# Finding the frequency ratio of three vibrational modes

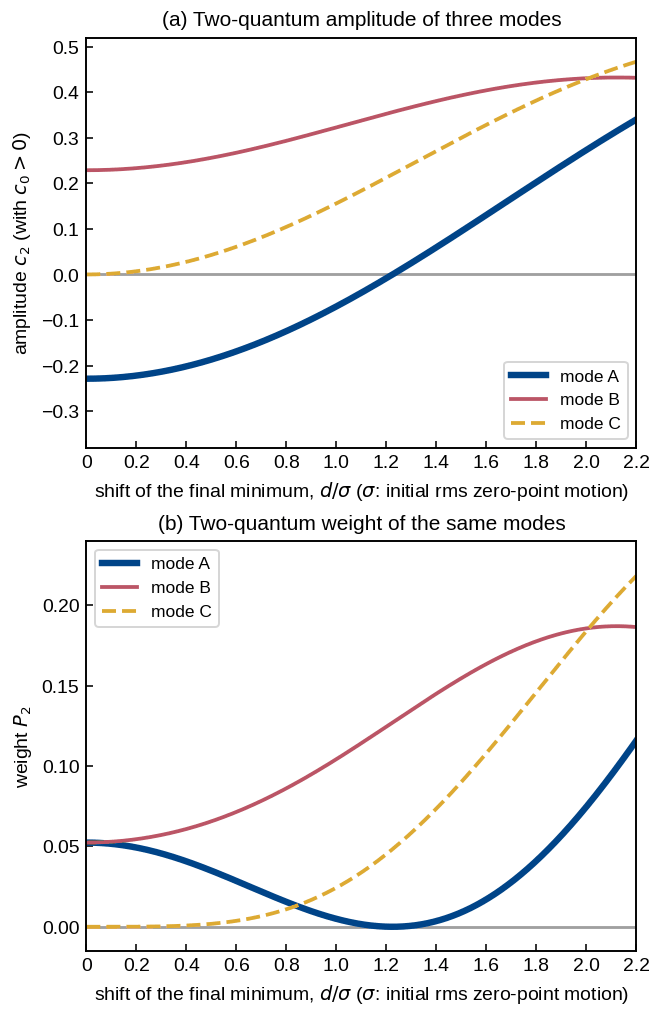

**Task.** An electronic transition changes a harmonic mode's frequency from $\omega_i$ to $\omega_f$ and shifts its minimum by $d$. The mode starts in its ground level. Its overlap with the final two-quantum level is $c_2$, and $P_2=c_2^2$; the electronic matrix element is taken as independent of the vibration. Each curve has its own fixed ratio $r=\omega_f/\omega_i$.

Order the modes by $r$, then find each value. The two-quantum wave function is counted positive in its outer lobes.

**Line of reasoning**

1. **Turn the overlap into an average.** Measured from the final minimum, the two-quantum wave function is a Gaussian times $q^2/\sigma_f^2-1$, with $\sigma_f^2=\sigma^2/r$. The product of the initial and final Gaussians has its centre at distance $d/(1+r)$ from that minimum and variance $2\sigma^2/(1+r)$. Averaging the polynomial over this product gives, with $s=d/\sigma$,

$$c_2\propto e^{-rs^2/[4(1+r)]}\left[s^2-\left(\frac1r-r\right)\right],$$

where the prefactor is positive and independent of $s$.

2. **Order the modes.** At $s=0$ the sign of $c_2$ is the sign of $r-1$. The left edge of panel (a) therefore shows which mode softens, which stiffens and which keeps its frequency: $r_A<r_C<r_B$, with $r_C=1$.

3. **Find $r_A$.** Read the shift $s_0$ at which the blue curve crosses the grey line. There the bracket vanishes, so

$$r^2+s_0^2\,r-1=0.$$

The positive root is $r_A\approx0.5$. A reading error of 0.02 in $s_0$ changes it by only about 0.01.

4. **Find $r_B$.** The salmon curve has no zero, but at $s=0$ it starts as far above the grey line as the blue one starts below it. Exchanging the two frequencies does exactly this: the undisplaced overlap keeps its size and changes sign. That suggests $r_B=1/r_A\approx2$.

   The starting height alone would also fit a far larger $r$, so use the curve's top as a test. Setting the derivative of $c_2$ to zero gives

$$s_{\max}^2=\frac{(5-r)(1+r)}{r}.$$

   For $r=2$ this is $4.5$, or $s_{\max}\approx2.12$. Compare that with where the salmon curve levels off. For any $r>5$ there would be no such maximum, and the curve would fall from the start.

**Answer.** $r_A\approx0.5$, $r_C=1$, $r_B\approx2$.

**What the zero means.** In panel (b), the blue curve touches zero at the shift you read in step 3. A displaced mode can thus lose its two-quantum line completely: the inner and outer lobes of the final wave function contribute equally, with opposite signs. Within this model, such a zero at nonzero shift occurs only for a softening mode, and its position gives $r$ without any calibration of the intensity.